# Fugacity and departure functions of the generic cubic equation of state

**Conventions.** One pure fluid, molar quantities. A departure (residual) function compares fluid and ideal gas at the same $T$ and $P$: $M_R = M(T,P) - M^{ig}(T,P)$. The fugacity $f=\phi P$ is defined by $G_R = RT\ln\phi$. The equation of state is

$$P=\frac{RT}{V-b}-\frac{a(T)}{(V+\epsilon b)(V+\sigma b)},$$

with constants $b>0$, $\epsilon\neq\sigma$, and $a$ a function of $T$. Abbreviations:

$$Z=\frac{PV}{RT},\quad B=\frac{bP}{RT},\quad q=\frac{a}{bRT},\quad x=\frac bV=\frac BZ,\quad \lambda=\frac{d\ln a}{d\ln T}.$$

Premises: $P>0$, $0<x<1$, and $1+\epsilon y>0$, $1+\sigma y>0$ for $0\le y\le x$. The equation is applied to the homogeneous fluid at every density along the isotherm, including any unstable part.

## Problem 1. From the equation of state to $\ln\phi$

Express $\ln\phi$ by an integral over density at fixed $T$.

**Solution.** At fixed $T$, $(\partial A/\partial V)_T=-P$ holds for the fluid and for the ideal gas. Their difference in $A$ vanishes as $V\to\infty$. Integrate from there to $V$, with $y=b/V'$ and $dV'/V'=-dy/y$:

$$\frac{A(T,V)-A^{ig}(T,V)}{RT}=F,\qquad F=\int_0^x\frac{Z(y)-1}{y}\,dy .$$

This compares the two at equal $V$. At equal $P$ the ideal gas has the volume $V^{ig}=RT/P=V/Z$, and

$$A^{ig}(T,V)-A^{ig}(T,V^{ig})=-RT\ln\frac{V}{V^{ig}}=-RT\ln Z .$$

Hence $A_R/RT=F-\ln Z$. With $G=A+PV$, add $(PV-RT)/RT=Z-1$:

$$\ln\phi=\frac{G_R}{RT}=F+Z-1-\ln Z .$$

## Problem 2. The integral for the generic cubic

Evaluate $F$ and write $\ln\phi$ in terms of $Z$, $B$ and $q$.

**Solution.** Multiply the equation of state by $V/RT$ and set $V=b/y$:

$$Z(y)=\frac1{1-y}-\frac{q\,y}{(1+\epsilon y)(1+\sigma y)} .$$

Subtract 1 and divide by $y$:

$$\frac{Z(y)-1}{y}=\frac1{1-y}-\frac{q}{(1+\epsilon y)(1+\sigma y)} .$$

The partial fractions of the second term are

$$\frac1{(1+\epsilon y)(1+\sigma y)}=\frac1{\sigma-\epsilon}\left[\frac{\sigma}{1+\sigma y}-\frac{\epsilon}{1+\epsilon y}\right].$$

Integration from 0 to $x=B/Z$ gives

$$F=-\ln(1-x)-qI,\qquad I=\frac1{\sigma-\epsilon}\ln\frac{1+\sigma x}{1+\epsilon x}=\frac1{\sigma-\epsilon}\ln\frac{Z+\sigma B}{Z+\epsilon B}.$$

Since $\ln Z+\ln(1-B/Z)=\ln(Z-B)$,

$$\boxed{\ln\phi=Z-1-\ln(Z-B)-qI}$$

For $\sigma\to\epsilon$ the limit is $I\to x/(1+\epsilon x)=B/(Z+\epsilon B)$, which extends the result to equal constants.

## Problem 3. Enthalpy and entropy

Find $H_R$ and $S_R$.

**Solution.** The Gibbs–Helmholtz relation at fixed volume is $U/RT=-T\,[\partial(A/RT)/\partial T]_V$. Apply it to the difference $F$ of Problem 1. The ideal-gas energy depends on $T$ alone, so equal $V$ and equal $P$ give the same $U_R$:

$$\frac{U_R}{RT}=-T\left(\frac{\partial F}{\partial T}\right)_V .$$

At fixed $V$, $x$ and $I$ are constant, and $q$ alone varies. From $q\propto a/T$ follows $T\,dq/dT=(\lambda-1)q$. Therefore

$$\frac{U_R}{RT}=(\lambda-1)\,qI .$$

Add $Z-1$ for the $PV$ term:

$$\boxed{\frac{H_R}{RT}=Z-1+(\lambda-1)\,qI}$$

From $G_R=H_R-TS_R$, $S_R/R=H_R/RT-\ln\phi$:

$$\boxed{\frac{S_R}{R}=\ln(Z-B)+\lambda\,qI}$$

## Problem 4. Redlich–Kwong constants

Set $\epsilon=0$, $\sigma=1$, $a=a_c(T/T_c)^{-1/2}$. Find $Z_c$, and express $B$ and $q$ by $T_r=T/T_c$ and $P_r=P/P_c$.

**Solution.** The equation of state, divided by $P$, reads

$$1=\frac1{Z-B}-\frac{qB}{Z(Z+B)} .$$

Clear the denominators:

$$Z^3-Z^2+(qB-B-B^2)Z-qB^2=0 .$$

At the critical point $\partial P/\partial V=\partial^2P/\partial V^2=0$ at fixed $T$, so the cubic has a triple root and equals $(Z-Z_c)^3$. Write $\Omega_b=B_c$ and $\Omega_a=q_cB_c$, and compare coefficients:

- $Z^2$: $3Z_c=1$, so $Z_c=1/3$.
- $Z^1$: $\Omega_a-\Omega_b-\Omega_b^2=3Z_c^2=1/3$.
- $Z^0$: $\Omega_a\Omega_b=Z_c^3$.

Multiply the second condition by $\Omega_b$ and insert the third. The result is $\Omega_b^3+\Omega_b^2+\Omega_b/3=Z_c^3$, or $(3\Omega_b+1)^3=2$. Thus

$$\Omega_b=\frac{2^{1/3}-1}{3},\qquad \Omega_a=\frac{1}{9\,(2^{1/3}-1)} .$$

Numerically $\Omega_b$ = 0.08664 and $\Omega_a$ = 0.4275. The definitions of $B$ and $q$ scale as $P/T$ and $T^{-3/2}$, so

$$B=\Omega_b\frac{P_r}{T_r},\qquad q=\frac{\Omega_a}{\Omega_b}\,T_r^{-3/2}.$$

With $\lambda=-1/2$ and $I=\ln(1+B/Z)$ the departure functions become

$$\ln\phi=Z-1-\ln(Z-B)-qI,$$

$$\frac{H_R}{RT}=Z-1-\frac32qI,\qquad \frac{S_R}{R}=\ln(Z-B)-\frac12qI .$$

**Admissible roots.** Write the cubic as $(Z-B)Z(Z+B)-Z(Z+B)+qB(Z-B)=0$. For $0<Z\le B$ the left side is negative. Every positive root therefore satisfies $Z>B$, that is $V>b$.

## Problem 5. Low-pressure signs

Expand the Redlich–Kwong results to first order in $B$ on the gas branch, where $Z\to1$. At which $T_r$ do the leading terms of $\ln\phi$ and $H_R$ change sign?

**Solution.** To first order $x=B$, $I=B$, $Z-1=(1-q)B$ and $\ln(Z-B)=-qB$. Insert:

$$\ln\phi=(1-q)B,\qquad \frac{H_R}{RT}=\left(1-\frac52q\right)B,\qquad \frac{S_R}{R}=-\frac32qB .$$

The first changes sign at $q=1$:

$$T_r=\left(\frac{\Omega_a}{\Omega_b}\right)^{2/3},$$

which is 2.90. The second changes sign at $q=2/5$:

$$T_r=\left(\frac{5\,\Omega_a}{2\,\Omega_b}\right)^{2/3},$$

which is 5.34. Since $q$ falls with $T_r$, both leading terms are negative below the lower of these temperatures.

## Problem 6. Compressed nitrogen as a Redlich–Kwong gas

Model nitrogen purge gas by a Redlich–Kwong fluid with assumed critical constants $T_c$ = 125 K and $P_c$ = 3.5 MPa. A cylinder holds it at 300 K and 15 MPa.

(a) Find $Z$, $\phi$, $H_R$ and $S_R$.

(b) The gas passes an adiabatic throttle to the limit $P\to0$. Take an assumed constant ideal-gas heat capacity $C_P^{ig}$ = 3.5 $R$. Find the outlet temperature.

**Solution.** (a) The reduced state is $T_r$ = 2.40, $P_r$ = 4.29. It gives $B$ = 0.155 and $q$ = 1.33.

Write the cubic as $Z^3-Z^2+cZ-d=0$, with $c=qB-B-B^2$ = 0.0267 and $d=qB^2$ = 0.0318. Here $0<c<d$. For $0<Z\le1$, $Z^3-Z^2\le0$ and $cZ-d<0$, so there is no root. For $Z>1$ the derivative $3Z^2-2Z+c$ is positive, so there is one root, and it exceeds 1. Its value is $Z$ = 1.005, and $I=\ln(1+B/Z)$ = 0.143.

| Quantity | Value |
|---|---|
| $V=ZRT/P$ | 167 cm³/mol |
| $\ln\phi$ | −0.0228 |
| $\phi$ | 0.977 |
| $f=\phi P$ | 14.7 MPa |
| $H_R$ | −699 J/mol |
| $S_R$ | −2.14 J/(mol K) |

The model gas has $Z>1$ and $\phi<1$ in the same state. Its $T_r$ lies below both sign-change temperatures of Problem 5, so at low pressure the isotherm starts with $Z<1$ and $\phi<1$.

With rising pressure $Z$ climbs back through 1 while $\phi$ is still below 1, and $\phi$ returns to 1 only at a higher pressure. The curves show both quantities against $P$ for the model gas at a fixed temperature of 300 K, and the vertical line marks the cylinder pressure of 15 MPa.

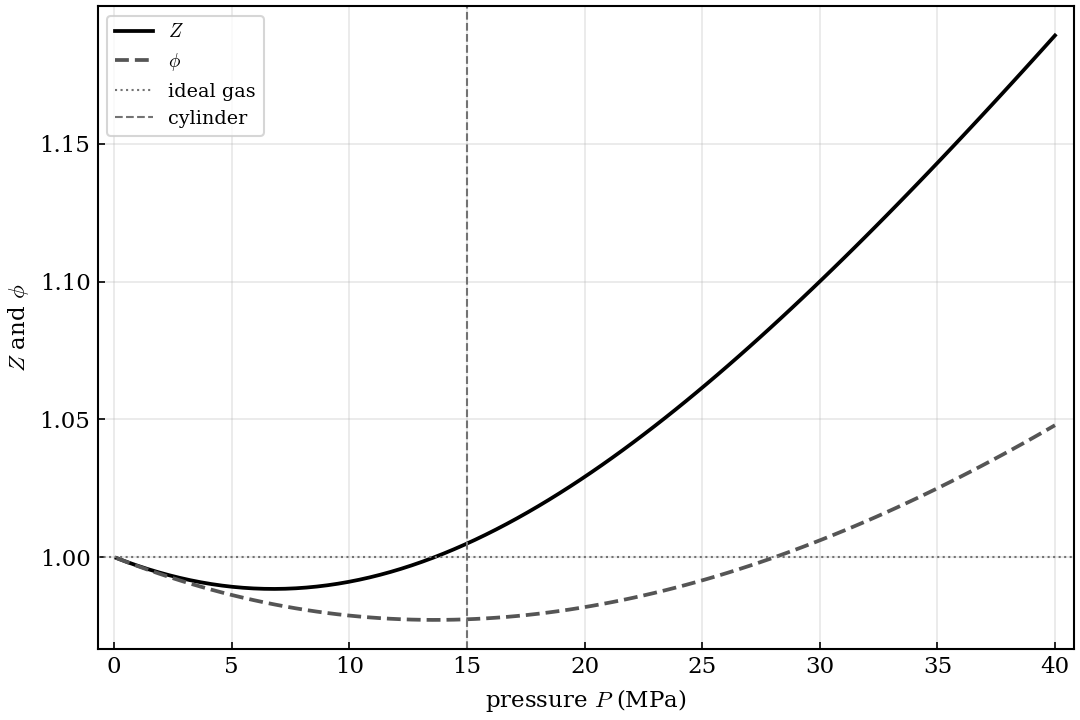

(b) For steady flow without heat, shaft work, or changes of kinetic and potential energy, $H$ is conserved. At the outlet $H_R\to0$ as $P\to0$. The balance is

$$H^{ig}(T)+H_R(T,P)=H^{ig}(T_{out}),\qquad T_{out}=T+\frac{H_R}{C_P^{ig}} .$$

The outlet temperature is 276 K. The gas cools because $H_R<0$.

## Problem 7. Liquid–vapour equilibrium of the same model

Keep the assumed critical constants of Problem 6. At 100 K find the saturation pressure, the enthalpy of vaporization and the slope $dP/dT$ of the coexistence line.

**Solution.** *Which roots.* Below the critical temperature the cubic can have three roots $Z>B$ at one pressure. As $V$ grows from $b$, $P(V)$ falls from $+\infty$ and crosses the chosen pressure three times. At the middle crossing $P$ rises with $V$, which violates mechanical stability. The smallest root $Z_l$ is the liquid and the largest root $Z_v$ the vapour.

*Equilibrium condition.* Equal $T$, $P$ and chemical potential require

$$\ln\phi(Z_l)=\ln\phi(Z_v).$$

From $(\partial G/\partial P)_T=V$ follows $(\partial\ln\phi/\partial\ln P)_T=Z-1$ on each branch. The difference $\ln\phi(Z_l)-\ln\phi(Z_v)$ thus has the derivative $Z_l-Z_v<0$ with respect to $\ln P$. It vanishes at no more than one pressure in the three-root interval.

*Numbers.* At $T_r$ = 0.800, $q$ = 6.90. The numerical solution is $P_r$ = 0.246, so the saturation pressure is 0.861 MPa. There $B$ = 0.0266, $Z_l$ = 0.0422 and $Z_v$ = 0.816.

*Enthalpy of vaporization.* The ideal-gas parts cancel at equal $T$:

$$\Delta H=RT\left[Z_v-Z_l+\frac32q\,(I_l-I_v)\right],\qquad I_{l,v}=\ln\left(1+\frac{B}{Z_{l,v}}\right).$$

The value is 4.57 kJ/mol. Equal $G$ of the two phases gives $\Delta S=\Delta H/T$, which is 45.7 J/(mol K).

*Slope.* The Clapeyron equation with $\Delta V=RT(Z_v-Z_l)/P$ gives

$$\frac{dP}{dT}=\frac{\Delta H}{T\,\Delta V}=\frac{P\,\Delta H}{RT^2(Z_v-Z_l)},$$

which is 0.0612 MPa/K for the model fluid.